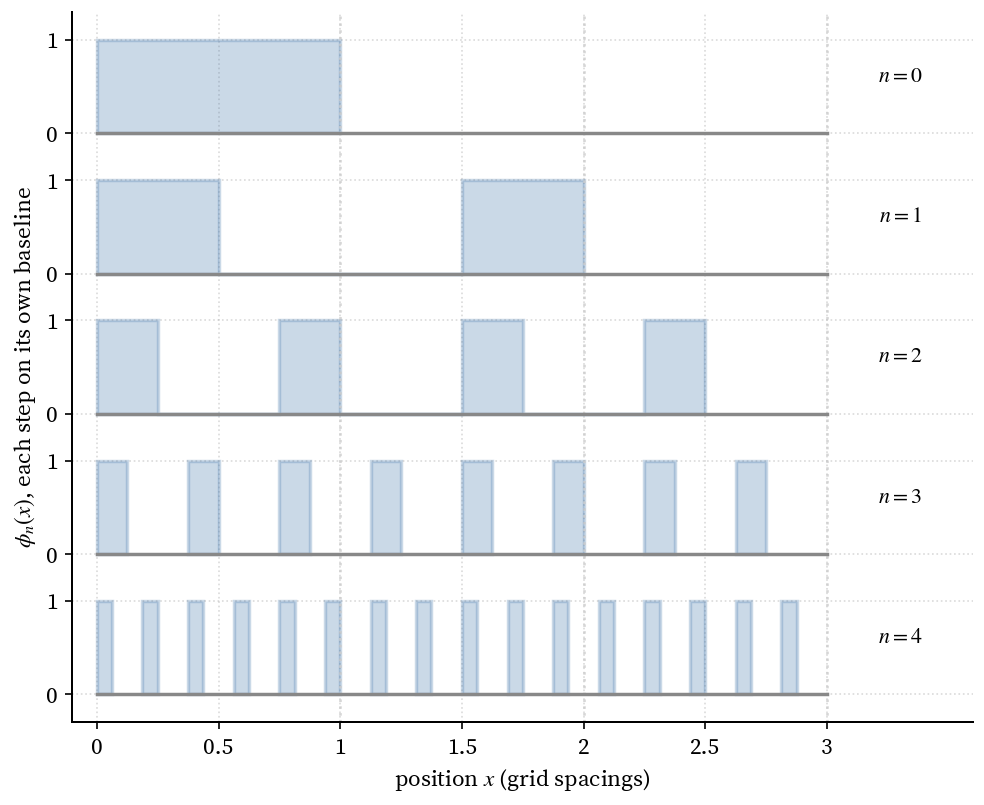

Each row is built from the one above by squeezing it to half its width and placing two copies side by side:

$$\phi_{n+1}(x)=\phi_n(2x)+\phi_n(2x-3).$$

This is the refinement step of the four-coefficient wavelet filter $(1,0,0,1)/\sqrt2$, started from a unit box. Do the rows approach a limiting function in the mean-square sense? The answer depends on the overlap of two rows,

$$C_{n,m}=\int\phi_n(x)\,\phi_m(x)\,dx .$$

**Claim.** Moving both rows down by one step leaves their overlap unchanged: $C_{n+1,m+1}=C_{n,m}$.

**Proof.** Every row lies within $[0,3]$. After squeezing, the first copy therefore lies in $[0,1.5]$ and the second in $[1.5,3]$. First copies overlap only with first copies, and second only with second. Each of these two contributions is the old overlap at half the length, $\tfrac12C_{n,m}$, and together they restore $C_{n,m}$. $\square$

It follows that $C_{n,n+k}=C_{0,k}$, which is the shaded length of row $k$ directly below the top box, between $x=0$ and $x=1$.

**Test.** Take rows three steps apart. Count the boxes of row $n=3$ that lie below the top box; each is $1/8$ wide. Then count the boxes of row $n=4$ that lie below the two boxes of row $n=1$; each of these is $1/16$ wide. For equal overlaps the second count must be twice the first, and it is.

**An estimate beyond the drawing.** How far apart are rows $n=10$ and $n=14$? Their boxes are less than a thousandth of a grid spacing wide, but the claim moves the question up to rows $0$ and $4$. Let $N$ be the number of boxes in the bottom row between $x=0$ and $x=1$. Since $C_{n,n}=C_{0,0}=1$, the squared distance is

$$\int(\phi_{14}-\phi_{10})^2dx=2-2C_{0,4}=2-\frac N8 .$$

Your count should give 1.25. For neighbouring rows, the top two give an overlap of $\tfrac12$ and hence a squared distance of 1, at every depth. The sequence therefore has no mean-square limit.

Rows many steps apart are farther from each other still. In row $k$ the boxes repeat every three box widths, so they fill a third of the unit interval as $k$ grows. The overlap tends to $\tfrac13$ and the squared distance to $\tfrac43$.

Averages over any fixed interval do settle, to those of a flat function of height $\tfrac13$ on $[0,3]$. That function even satisfies the refinement equation, yet the rows never come close to it in mean square: their squared distance from it is $1-\tfrac23+\tfrac13=\tfrac23$ in every row, including the first.